# Smoothing of an anode current pattern by the electrolyte gap: margin comments

A plane anode at distance $H$ supplies the current density $i_0+i_1\cos kx$. A plane cathode with linear polarization resistance $r$, facing it across an electrolyte of conductivity $\kappa$, receives $i_0+i_{c1}\cos kx$, where

$$\frac{i_{c1}}{i_1}=\frac{1}{\cosh kH+\kappa rk\,\sinh kH}.\tag{1}$$

The comments below derive this relation and then read it backwards, from the thickness ripple on copper-plated wafers to an unknown gap and an unknown polarization resistance.

### 1. At "supplies" and "linear": the premises

The cathode lies at $y=0$ and the anode at $y=H$. Both are flat and unbounded, nothing depends on the third coordinate, and the growing deposit is taken to leave the geometry unchanged. The electrolyte has uniform conductivity and carries a steady current $\mathbf j=-\kappa\nabla\varphi$ without sources, so that $\nabla^2\varphi=0$. Current densities at the electrodes count as positive from anode to cathode. At either plane, therefore, $i=\kappa\,\partial\varphi/\partial y$.

At the anode the current density is prescribed, and the solution potential there takes the value that this current requires. The wafer metal is an equipotential. The solution potential next to it rises with the local deposition current $i_c$ according to

$$\varphi(x,0)=\varphi_0+r\,[\,i_c(x)-i_0\,].\tag{2}$$

Thus $r\ge0$ is the slope of the polarization curve at the mean current, with the dimension of resistance times area. It is taken as uniform and constant in time, and (2) is assumed to hold over the whole range of $i_c$. These premises are the range of validity of (1).

### 2. At the denominator: where the two terms come from

Write $\varphi=\varphi_0+i_0y/\kappa+\psi(y)\cos kx$. The mean current crosses the gap unchanged, and Laplace's equation leaves $\psi''=k^2\psi$. Start at the cathode, where the unknown amplitude fixes both the slope and the value: $\kappa\psi'(0)=i_{c1}$ and, by (2), $\psi(0)=r\,i_{c1}$. The solution with these initial values is

$$\psi(y)=\frac{i_{c1}}{\kappa k}\,\bigl(\sinh ky+\kappa rk\cosh ky\bigr).\tag{3}$$

The length $\lambda=\kappa r$ is the thickness of an electrolyte layer whose resistance per area equals $r$. With $u=kH$ and $w=k\lambda$, define

$$D=\cosh u+w\sinh u,\qquad G=\frac{\partial D}{\partial u}=\sinh u+w\cosh u.\tag{4}$$

The anode condition $\kappa\psi'(H)=i_1$ becomes $i_{c1}D=i_1$, which is (1). The potential ripple at the anode is $\psi(H)=i_{c1}G/(\kappa k)$. A prescribed current ripple is thus divided by $D$, whereas a prescribed potential ripple would put $G$ in the denominator.

For $u>0$ we have $D>1$. The part of the ripple that fails to arrive is carried sideways, as integration of (3) across the gap shows:

$$\int_0^H j_x\,dy=\frac{i_1-i_{c1}}{k}\,\sin kx.$$

Since $\kappa$ and $r$ enter (1) through their product, ripple data can yield $\lambda$, and a separate reading of $\kappa$ is needed to obtain $r$.

### 3. At "cos kx": segments and thickness

Let the anode have period $P$, with $k=2\pi/P$. It consists of abutting segments of width $P/2$ that deliver the uniform current densities $i_0(1+m)$ and $i_0(1-m)$ in turn, with a strong segment centred on $x=0$. Its Fourier series is $i_0\,[1+\sum_n b_n\cos nkx]$, with

$$b_n=\frac{2}{\pi}\left[(1+m)\int_0^{\pi/2}\!\cos n\xi\,d\xi+(1-m)\int_{\pi/2}^{\pi}\!\cos n\xi\,d\xi\right]=\frac{4m}{n\pi}\sin\frac{n\pi}{2}.$$

The even harmonics vanish, $b_1=4m/\pi$, and $b_3=-b_1/3$. The problem is linear, so each harmonic crosses the gap separately, with $nk$ in place of $k$.

Assume a uniform current efficiency and a uniform deposit density. By Faraday's law the thickness $t(x)$ is then proportional to $i_c(x)$:

$$t(x)=\bar t+\sum_n a_n\cos nkx,\qquad \frac{a_n}{\bar t}=\frac{b_n}{\cosh nu+nw\sinh nu}.\tag{5}$$

Plating time, efficiency, molar mass and density cancel from the ratio $a_n/\bar t$.

### 4. The data and the question

All readings here are made for the exercise and rounded as data are. What is inferred from them describes the model cell.

Three wafers are plated with copper in one bath at the same mean current, under an anode with $P=$ 50 mm and $m=$ 0.5. Wafer A sits at the unknown gap $H$. Spacers increase the gap to $H+s$ for wafer B and to $H+2s$ for wafer C. The first-harmonic amplitudes of the three wafers are written $a_A$, $a_B$, $a_C$.

| Wafer | Added gap (mm) | Mean thickness (nm) | First harmonic (nm) |
|---|---|---|---|
| A | 0 | 1002.3 | 168.9 |
| B | 10.00 | 996.8 | 45.8 |
| C | 20.00 | 1000.9 | 13.5 |

The third harmonic on wafer A is −2.9 nm. The bath conductivity reads 50.3 S/m with a standard error of 0.5 S/m. The standard error of $s$ is 0.02 mm, and that of $m$ is 1 % of its value. The period and the positions of the readings are taken as free of error.

**Find $H$ and $r$ with their standard errors.** Wafers A and B serve for the inference. Wafer C and the third harmonic are held back as checks.

### 5. At "amplitude": the error of a Fourier coefficient

Each wafer is read at $N=$ 200 equally spaced points $x_j$ over one period. The readings $t_j$ have independent errors of standard deviation $\sigma_t=$ 5 nm. The tabulated quantities are

$$\bar t=\frac1N\sum_j t_j,\qquad a_n=\frac2N\sum_j t_j\cos nkx_j.$$

For $n=1$ and $n=3$ we have $\sum_j\cos^2nkx_j=N/2$ and $\sum_j\cos nkx_j=0$. The first sum gives the amplitude error $\sigma_a=\sigma_t\sqrt{2/N}=$ 0.50 nm. The second shows that the amplitude is uncorrelated with the mean, whose error is $\sigma_{\bar t}=\sigma_t/\sqrt N=$ 0.35 nm. The ratio $\bar t/a$ therefore has the relative standard error

$$e=\sqrt{(\sigma_a/a)^2+(\sigma_{\bar t}/\bar t)^2},\tag{6}$$

which is $e_A=$ 0.30 % for wafer A and $e_B=$ 1.09 % for wafer B.

The sum for $a_n$ also collects the harmonics of order $lN\pm n$, with $l=1,2,\dots$ We set these to zero. By (5) each is divided by at least $\cosh[(N-3)u]$, which at the gap found below is 6 × 10⁸³.

### 6. The inversion in closed form

By (5), each wafer gives a value of the denominator, $D=b_1\bar t/a$. One such value is one equation for the two unknowns $u$ and $w$. The spacer supplies the second. Put $\theta=ks$, and let $u$ refer to wafer A from now on. The addition theorems give

$$D_B=D_A\cosh\theta+G_A\sinh\theta,\qquad G_B=G_A\cosh\theta+D_A\sinh\theta.\tag{7}$$

The first of these yields $G_A$ from measured quantities:

$$G_A=\frac{D_B-D_A\cosh\theta}{\sinh\theta}.\tag{8}$$

From (4), $D+G=(1+w)e^{u}$ and $D-G=(1-w)e^{-u}$. Their product, $D^2-G^2=1-w^2$, is free of the gap. Hence

$$w=\sqrt{1+G_A^2-D_A^2},\qquad u=\ln\frac{D_A+G_A}{1+w}.\tag{9}$$

A solution with $u>0$ and $w\ge0$ requires

$$D_A>1,\qquad G_A\ge\sqrt{D_A^2-1},\tag{10}$$

because (4) then gives $D>1$, $G>0$ and $G^2-D^2+1=w^2\ge0$. These conditions also suffice. They make $w$ real and imply $G_A>w$, so that $D_A+G_A>1+w$ and $u>0$. The solution is unique, since the sign of the square root is fixed by $w\ge0$.

The data give $\theta=$ 1.257, $D_A=$ 3.778 and $D_B=$ 13.86, and (8) gives $G_A=$ 4.138. Conditions (10) are met. From (9), $w=$ 1.96 and $u=$ 0.983, so that

- $H=u/k=$ 7.82 mm,
- $\lambda=w/k=$ 15.6 mm,
- $r=\lambda/\kappa=$ 3.10 Ω cm².

### 7. How errors pass through the inversion

All errors are propagated to first order. Differentiating (4) at the two gaps gives

$$dD_A=G_A\,du+\sinh u\;dw,$$

$$dD_B-G_Bk\,ds=G_B\,du+\sinh(u+\theta)\,dw.$$

The determinant of this pair is

$$G_A\sinh(u+\theta)-G_B\sinh u=w\sinh\theta,$$

so the linearized problem is solvable for $w>0$ and $s>0$.

Split the error of each denominator as $dD_A/D_A=\delta_A+\varepsilon$ and $dD_B/D_B=\delta_B+\varepsilon$. Here $\delta$ is the relative error of $\bar t/a$ on the wafer concerned, with standard deviation (6), and $\varepsilon=dm/m$ is common to both wafers. Two identities that follow from (4) and (7) collect the terms in $\varepsilon$:

$$G_AD_B-G_BD_A=(w^2-1)\sinh\theta,$$

$$D_A\sinh(u+\theta)-D_B\sinh u=\sinh\theta.$$

Cramer's rule then gives

$$dw=\frac{G_AD_B\,\delta_B-G_BD_A\,\delta_A-G_AG_B\,k\,ds}{w\sinh\theta}+\frac{w^2-1}{w}\,\varepsilon,\tag{11}$$

$$du=\frac{D_A\sinh(u+\theta)\,\delta_A-D_B\sinh u\;\delta_B+G_B\sinh u\;k\,ds}{w\sinh\theta}+\frac{\varepsilon}{w}.\tag{12}$$

The two kinds of error act differently. A relative error on wafer B reaches $\lambda$ multiplied by $G_AD_B/(w^2\sinh\theta)=$ 9.2. A relative error common to both wafers is multiplied by $(w^2-1)/w^2=$ 0.74, a factor that does not depend on the gap.

### 8. The error budget

Each row lists the shifts $dH=du/k$ and $d\lambda=dw/k$ that (11) and (12) give when one source is raised by its standard error.

| Source | Shift of $H$ (mm) | Shift of $\lambda$ (mm) |
|---|---|---|
| $\bar t/a$ on wafer A | 0.13 | -0.39 |
| $\bar t/a$ on wafer B | -0.44 | 1.57 |
| Modulation $m$ | 0.04 | 0.12 |
| Spacer $s$ | 0.10 | -0.36 |

The sources are taken as independent, so each column adds in quadrature, to $\sigma_H=$ 0.47 mm and $\sigma_\lambda=$ 1.7 mm. Wafer B contributes more than three quarters of either variance. The conductivity enters at the last step, through $(\sigma_r/r)^2=(\sigma_\lambda/\lambda)^2+(\sigma_\kappa/\kappa)^2$. The answer to the problem is

**$H=$ (7.8 ± 0.5) mm and $r=$ (3.1 ± 0.3) Ω cm².**

The linearization can be checked on the largest source. Repeating the inversion (8), (9) with $a_B$ lowered by $\sigma_a$ raises $\lambda$ by 1.53 mm, and repeating it with $a_B$ raised by $\sigma_a$ lowers $\lambda$ by 1.62 mm. Equation (11) gives 1.57 mm for both, which lies between the two.

### 9. At the two error bars: they are correlated

The covariance of $H$ and $\lambda$ is the sum, over the rows of the budget, of the products of the two shifts. Division by $\sigma_H\sigma_\lambda$ gives the correlation coefficient $\rho=$ -0.987. A smaller gap can thus be traded for a larger polarization resistance with little change in the data.

To see the reason, write (4) as

$$D=e^{kH_e}\left[1+\frac{1-w}{1+w}\,e^{-2u}\right],\qquad H_e=H+\frac1k\ln\frac{1+w}{2}.\tag{13}$$

The exponential in front contains the two unknowns in the single combination $H_e$. Their separation rests on the second term in the bracket, which is −0.046 for wafer A and, with $u+\theta$ in place of $u$, −0.0037 for wafer B.

Since $dH_e=dH+d\lambda/(1+w)$, the combination has the variance

$$\sigma_{H_e}^2=\sigma_H^2+\frac{2\rho\,\sigma_H\sigma_\lambda}{1+w}+\frac{\sigma_\lambda^2}{(1+w)^2}.$$

The result is $H_e=$ (10.95 ± 0.13) mm, with an error less than a third of that of $H$.

### 10. At wafer C: a test without parameters

Both hyperbolic functions in (4) obey the same three-term recurrence in steps of $\theta$, and so does their combination:

$$D_C=2D_B\cosh\theta-D_A.\tag{14}$$

Neither $H$ nor $r$ appears, and $m$ cancels when $D=b_1\bar t/a$ is inserted. The predicted amplitude on wafer C is $a_C^*=b_1\bar t_C/D_C=$ 13.0 nm, against the reading of 13.5 nm. The thickness errors give the difference of the two the variance

$$\sigma_a^2+a_C^{*2}\left[\frac{(2D_Be_B\cosh\theta)^2+(D_Ae_A)^2}{D_C^2}+\frac{\sigma_{\bar t}^2}{\bar t_C^2}\right].$$

The difference is 0.46 nm and its standard error is 0.52 nm. Wafer C agrees with the model within one standard error.

Agreement does not make it a good partner for the inversion. Applied to the pair B, C, equations (8) and (9) give $w^2=$ −24, which violates (10). By (11), with $d(w^2)=2w\,dw$, the thickness errors give this value the standard error

$$\frac{2\sqrt{(G_BD_Ce_C)^2+(G_CD_Be_B)^2}}{\sinh\theta}.$$

Evaluated with the parameters of comment 6 and the predicted amplitude $a_C^*$, it is 34. The negative value thus lies within one standard error of the $w^2=$ 3.85 found from A and B, and it is no evidence against the model.

### 11. At "distance H": choosing the gap and the spacer

To compare arrangements, keep the amplitude noise $\sigma_a$ as the single source of error and give both wafers the same mean thickness $\bar t$. Each $\delta$ then has the standard deviation $\sigma_aD/(b_1\bar t)$, and (11) becomes

$$\sigma_w=\frac{\sigma_a}{b_1\bar t}\,\frac{\sqrt{G_A^2D_B^4+G_B^2D_A^4}}{w\sinh\theta}.\tag{15}$$

For large $u$, all four of $D_A$, $D_B$, $G_A$, $G_B$ grow as $e^u$, so that $\sigma_w\propto e^{3kH}$. The ripple falls as $e^{-kH}$, while the error of the inferred resistance rises with three times that exponent. In this limit the error doubles with each further $\ln2/(3k)=$ 1.84 mm of gap.

As a function of the spacer, (15) diverges as $1/\theta$ for small $\theta$, where the two wafers carry the same information. It grows as $e^\theta$ for large $\theta$, where the ripple on wafer B sinks into the noise. A minimum lies between. With the inferred $u$ and $w$ and the mean thickness of wafer A, numerical minimization places it at $s=$ 4.8 mm. There (15) gives $\sigma_\lambda=$ 1.2 mm, compared with 1.6 mm for the spacer that was used.

The spacer $s$ is varied in the figure, which shows $\sigma_\lambda=\sigma_w/k$ from (15) at fixed $w=$ 1.96 and $\bar t=$ 1002.3 nm, for the inferred gap $H=$ 7.82 mm and for gaps larger and smaller by 1.84 mm. The minimum is broad, and neighbouring curves differ by a factor close to 2, as the limit of large $u$ predicts. Narrowing the gap by this step would thus gain more than replacing the spacer used by the best one.

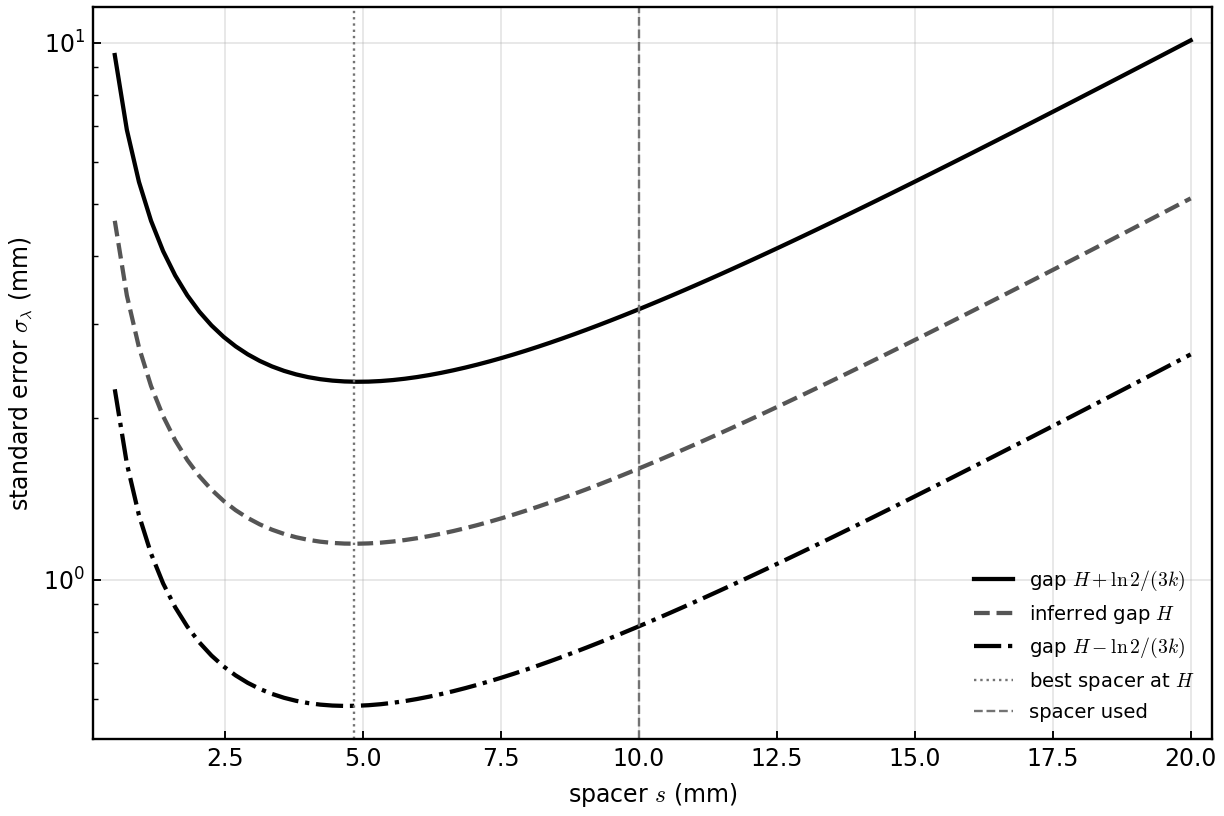

### 12. At "i₁": why the first harmonics alone cannot fix the drive

Suppose that $m$ were a third unknown. Replacing it by $\gamma m$ multiplies every measured $D$ by $\gamma$, and by (8) it does the same to $G_A$. As long as the scaled values satisfy (10), equation (9) returns a valid pair,

$$w'=\sqrt{1+\gamma^2(w^2-1)},\qquad u'=\ln\frac{\gamma\,(D_A+G_A)}{1+w'}.$$

By (7), the denominator of this pair is $\gamma$ times the original one for every spacer. The first-harmonic amplitudes of the two parameter sets are therefore identical at all spacers, and no number of additional spacers can decide between them. For $\gamma=1/2$ the alternative cell has $H=$ 4.29 mm and $r=$ 2.07 Ω cm².

The third harmonic does distinguish the two, because it probes the same cell at the wavenumber $3k$. For wafer A, equation (5) predicts $a_3=$ -3.2 nm with the parameters of comment 6 and $a_3=$ -8.8 nm with the alternative set. The reading of −2.9 nm lies within $\sigma_a$ of the first prediction and more than $10\,\sigma_a$ from the second.